# Pressure exponents for the dopant content of a glass film

Dear colleague,

The boron content of your silica film at equilibrium follows from one condition: the chemical potential of $\mathrm{BO_{3/2}}$ must be the same in the glass and in the gas. The gas can express this potential through the pressure of an oxide vapour, or through the pressures of a hydroxide vapour and steam. The two expressions have different pressure exponents. I derive both for a general dopant oxide $\mathrm{MO}_z$, link them, and then work out what steam does when different quantities are held fixed.

## Premises and conventions

**The dopant.** One formula unit $\mathrm{MO}_z$ contains one atom M. The oxide vapour is $\mathrm{M}_q\mathrm{O}_{qz}$, with $q$ atoms M per molecule. The hydroxide vapour is $\mathrm{MO}_{z+k/2}\mathrm{H}_k$, with one atom M and $k$ atoms H per molecule. For boron, $z=3/2$; the oxide vapour is $\mathrm{B_2O_3}$ with $q=2$, and the hydroxide vapour is $\mathrm{HBO_2}$ with $k=1$.

**The gas.** It is an ideal mixture at temperature $T$. Each species $i$ has the chemical potential

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},$$

where $p_i$ is its partial pressure and $p^\circ$ the standard pressure. I write $p_o$ for the oxide vapour, $p_h$ for the hydroxide vapour and $p_w$ for steam.

**The glass.** Its composition variable is

$$x=\frac{n_{\mathrm M}}{n_{\mathrm M}+n_{\mathrm{host}}},$$

with $n_{\mathrm{host}}$ the amount of host formula units. In silica, $x$ is therefore the atomic ratio B/(B+Si). The dopant is dilute and dissolves as independent units with one atom M each, so that Henry's law holds:

$$\mu_{\mathrm M}=\mu_{\mathrm M}^\infty(T)+RT\ln x .$$

I take $\mu_{\mathrm M}^\infty$ to be independent of $x$, of the total pressure and of the steam pressure. The last of these means that water dissolved in the glass does not change the energy of a dopant unit.

**The equilibrium.** Glass and gas share the temperature $T$, and no separate condensed phase of the dopant forms.

Consider a reaction with stoichiometric numbers $\nu_i$, positive for products. If it advances by $d\xi$ at fixed temperature and total pressure, the Gibbs energy of glass plus gas changes by

$$dG=\Big(\sum_i\nu_i\mu_i\Big)d\xi .$$

At equilibrium $G$ is a minimum. Since $d\xi$ can have either sign, the bracket must vanish. Both laws below come from this condition.

## Over the oxide vapour

The transfer of one atom M from the oxide vapour to the glass is

$$\tfrac1q\,\mathrm{M}_q\mathrm{O}_{qz}(g)\;\rightleftharpoons\;\mathrm{MO}_z(\text{glass}).$$

Each side has one M and $z$ O. The equilibrium condition reads

$$\mu_{\mathrm M}^\infty+RT\ln x=\frac1q\left(\mu_o^\circ+RT\ln\frac{p_o}{p^\circ}\right).$$

Solving for $x$ gives

$$x=K\left(\frac{p_o}{p^\circ}\right)^{1/q},\qquad K=\exp\frac{\mu_o^\circ/q-\mu_{\mathrm M}^\infty}{RT}.$$

With $H=K\,(p^\circ)^{-1/q}$ this is

$$\boxed{x=H\,p_o^{1/q}}$$

The exponent is $1/q$ because one vapour molecule supplies $q$ units that dissolve independently. For boron, $x=H\,p_o^{1/2}$.

## Over the hydroxide vapour

In the net reaction that transfers M from the hydroxide vapour to the glass as $\mathrm{MO}_z$, the $k$ atoms H leave as $k/2$ molecules of water:

$$\mathrm{MO}_{z+k/2}\mathrm{H}_k(g)\;\rightleftharpoons\;\mathrm{MO}_z(\text{glass})+\tfrac k2\,\mathrm{H_2O}(g).$$

The oxygen count is $z+k/2$ on both sides, so no $\mathrm{O_2}$ takes part, and the oxygen pressure does not appear in the law. The equilibrium condition is

$$\mu_{\mathrm M}^\infty+RT\ln x+\frac k2\left(\mu_w^\circ+RT\ln\frac{p_w}{p^\circ}\right)=\mu_h^\circ+RT\ln\frac{p_h}{p^\circ}.$$

Collecting the logarithms gives

$$x=K'\,\frac{p_h/p^\circ}{(p_w/p^\circ)^{k/2}},\qquad K'=\exp\frac{\mu_h^\circ-\mu_{\mathrm M}^\infty-\tfrac k2\mu_w^\circ}{RT}.$$

With $H'=K'\,(p^\circ)^{k/2-1}$ this becomes

$$\boxed{x=H'\,\frac{p_h}{p_w^{k/2}}}$$

The power $k/2$ belongs to the steam pressure alone; the hydroxide pressure enters to the first power. For boron,

$$x=H'\,\frac{p_{\mathrm{HBO_2}}}{p_{\mathrm{H_2O}}^{1/2}}.$$

## The two laws describe one content

If the gas is itself at equilibrium, both vapours are present and both laws give the same $x$. Their right-hand sides must not be added. Equating them yields

$$\frac{p_h}{p_o^{1/q}\,p_w^{k/2}}=\frac{H}{H'}\equiv K_g .$$

This is the equilibrium condition of the gas reaction

$$\tfrac1q\,\mathrm{M}_q\mathrm{O}_{qz}+\tfrac k2\,\mathrm{H_2O}\;\rightleftharpoons\;\mathrm{MO}_{z+k/2}\mathrm{H}_k ,$$

which is the oxide transfer minus the hydroxide transfer. The glass has dropped out: $\mu_{\mathrm M}^\infty$ occurs in both $H$ and $H'$ and cancels in their ratio. One Henry constant and the gas constant $K_g$ therefore fix the other Henry constant.

## What steam does

The answer depends on what you hold fixed while you change $p_w$.

**Fixed hydroxide pressure.** The second boxed law gives

$$\left(\frac{\partial\ln x}{\partial\ln p_w}\right)_{T,\,p_h}=-\frac k2 .$$

More steam lowers the equilibrium content. To see that a film already doped then loses M, take the removal reaction

$$\mathrm{MO}_z(\text{glass})+\tfrac k2\,\mathrm{H_2O}(g)\to\mathrm{MO}_{z+k/2}\mathrm{H}_k(g)$$

for a film of arbitrary content $x$. Its reaction Gibbs energy is

$$\Delta G_{\rm rem}=\mu_h-\mu_{\mathrm M}-\frac k2\mu_w=RT\ln\frac{H'p_h}{x\,p_w^{k/2}} .$$

It vanishes at the equilibrium content. Now raise the steam pressure by a factor $r>1$ at fixed $p_h$, before the film has had time to respond. The Gibbs energy becomes

$$\Delta G_{\rm rem}=-\frac k2RT\ln r<0 ,$$

so removal lowers the Gibbs energy, and steam strips dopant from the film.

**Fixed oxide pressure.** The first boxed law contains no $p_w$, so the steam exponent is zero. In the equilibrated gas, $p_h=K_g\,p_o^{1/q}p_w^{k/2}$ rises with steam by just the factor that cancels the denominator of the second law.

**Fixed amount of M in the gas.** Suppose that the two vapours carry all of the M in the gas, and that the gas is at equilibrium. At fixed $T$ the concentration of M atoms in the gas is $b/RT$, with

$$b=p_h+q\,p_o=\frac{x\,p_w^{k/2}}{H'}+q\left(\frac xH\right)^q .$$

Differentiation at constant $b$ gives

$$0=p_h\left(d\ln x+\frac k2\,d\ln p_w\right)+q^2p_o\,d\ln x .$$

Let $\varphi=p_h/b$ be the share of gaseous M carried by the hydroxide, so that $q\,p_o=(1-\varphi)\,b$. Then

$$\left(\frac{\partial\ln x}{\partial\ln p_w}\right)_{T,\,b}=-\frac k2\,\frac{\varphi}{\varphi+q(1-\varphi)} .$$

For $0<\varphi<1$ the fraction lies between 0 and 1. Steam therefore strips dopant here as well, with an exponent between those of the first two cases.

The steam exponent at fixed total gaseous boron falls ever more steeply as the hydroxide share $\varphi$ grows, from the value for fixed oxide pressure to the value for fixed hydroxide pressure. The curve is the last formula with $q=2$ and $k=1$, and the horizontal lines mark the first two cases. When the two vapours carry equal shares of the boron, the exponent is only $-1/6$.

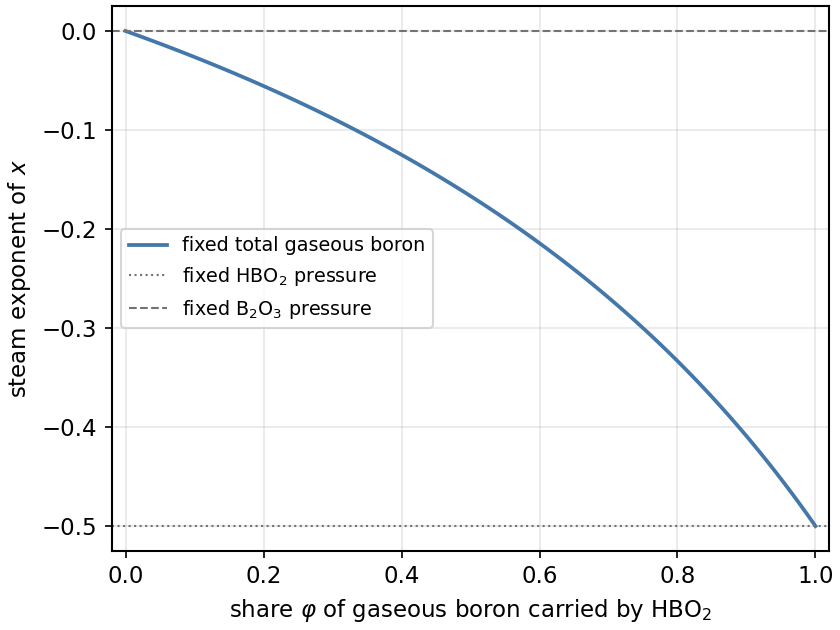

For boron, with $q=2$ and $k=1$, the three cases are:

| Held fixed | Steam exponent of $x$ |
|---|---|
| $p_{\mathrm{HBO_2}}$ | $-1/2$ |
| $p_{\mathrm{B_2O_3}}$ | $0$ |
| total gaseous boron $b$ | $-\varphi/[2(2-\varphi)]$ |

**Compression of the whole gas.** Multiply every partial pressure by the same factor $\lambda$. The quotient $p_h/(p_o^{1/q}p_w^{k/2})$ then changes by $\lambda^{1-1/q-k/2}$. The gas stays at equilibrium without changing its composition if $1/q+k/2=1$. Boron meets this condition, since $1/2+1/2=1$. Both laws then give $x\propto\lambda^{1/2}$: the first from $p_o^{1/2}$, the second from $\lambda/\lambda^{1/2}$.

## A check on the dissolved unit

The exponents rest on the premise that each dissolved unit holds one atom M. Measurements of $x$ against $p_h$ at fixed $p_w$ can test it. Suppose instead that the units are $(\mathrm{MO}_z)_s$, with $s$ atoms M each, dilute and independent of one another. Let $y$ be their mole fraction, $y=n_s/(n_s+n_{\mathrm{host}})$, with $n_s$ the amount of units. The transfer is now

$$s\,\mathrm{MO}_{z+k/2}\mathrm{H}_k(g)\;\rightleftharpoons\;(\mathrm{MO}_z)_s(\text{glass})+\tfrac{sk}{2}\,\mathrm{H_2O}(g),$$

and the same equilibrium condition gives

$$y\propto\left(\frac{p_h}{p_w^{k/2}}\right)^s .$$

Since $n_{\mathrm M}=s\,n_s$, the ratio $x/y$ tends to $s$ in the dilute limit, and $x$ has the same exponents as $y$:

- $s$ for the hydroxide pressure at fixed steam;
- $-sk/2$ for the steam pressure at fixed hydroxide.

The first slope in a double logarithmic plot measures $s$. The ratio of the second slope to the first is $-k/2$, whatever $s$ is, and so identifies the hydroxide. If boron entered as intact $\mathrm{B_2O_3}$ units, $s=2$, the slopes over $\mathrm{HBO_2}$ would be $2$ and $-1$ in place of $1$ and $-1/2$.

## Numerical illustration: boron in silica under HBO₂ and steam

Take a film at 1200 K under an $\mathrm{HBO_2}$ pressure of 0.5 Pa, with $p^\circ=$ 10⁵ Pa. The steam pressure is first 1000 Pa and then 4000 Pa.

The model needs the standard Gibbs energy of

$$\mathrm{HBO_2}(g)\rightleftharpoons\mathrm{BO_{3/2}}(\text{glass})+\tfrac12\mathrm{H_2O}(g),$$

for which I assume −60 kJ/mol at this temperature. The standard state of the dissolved unit is the one in Henry's law above, extrapolated to $x=1$. I also assume that Henry's law holds in the model glass up to $x=$ 0.05. The results are those of this model film.

The constant of the hydroxide law is

$$K'=\exp\left(-\frac{\Delta G^\circ}{RT}\right),$$

which equals 409. With $k=1$,

$$x=K'\,\frac{p_h/p^\circ}{(p_w/p^\circ)^{1/2}} .$$

At the lower steam pressure this gives $x=$ 0.0204, and at the higher one $x=$ 0.0102. Both contents lie inside the assumed Henry range. The steam pressure has risen by a factor of 4, and the equilibrium boron content has fallen by a factor of 2, the square root of the first.

Just after the steam is raised, the film still has its old content. The removal reaction then has a Gibbs energy of $-\tfrac12RT\ln(p_{w,2}/p_{w,1})=$ −6.92 kJ per mole of boron, and its negative sign confirms that boron leaves the film. To hold the old content under the higher steam pressure, you would have to raise the $\mathrm{HBO_2}$ pressure to 1 Pa.

For the oxide route, I assume a standard Gibbs energy of −20 kJ/mol for

$$\tfrac12\mathrm{B_2O_3}(g)+\tfrac12\mathrm{H_2O}(g)\rightleftharpoons\mathrm{HBO_2}(g).$$

At the lower steam pressure, the equilibrated gas then contains $\mathrm{B_2O_3}$ at 4.54 × 10⁻⁶ Pa. Inserted in $x=H\,p_o^{1/2}$, this pressure returns $x=$ 0.0204, the same content as the hydroxide law.

The share of gaseous boron carried by $\mathrm{B_2O_3}$ is $1-\varphi=$ 1.81 × 10⁻⁵. The steam exponent at fixed total gaseous boron is

$$-\frac{\varphi}{2(2-\varphi)}=-\frac12+\frac{1-\varphi}{2-\varphi},$$

and the last term equals 1.81 × 10⁻⁵ here. In this model gas, holding the total boron fixed thus gives nearly the same steam exponent, $-1/2$, as holding the $\mathrm{HBO_2}$ pressure fixed.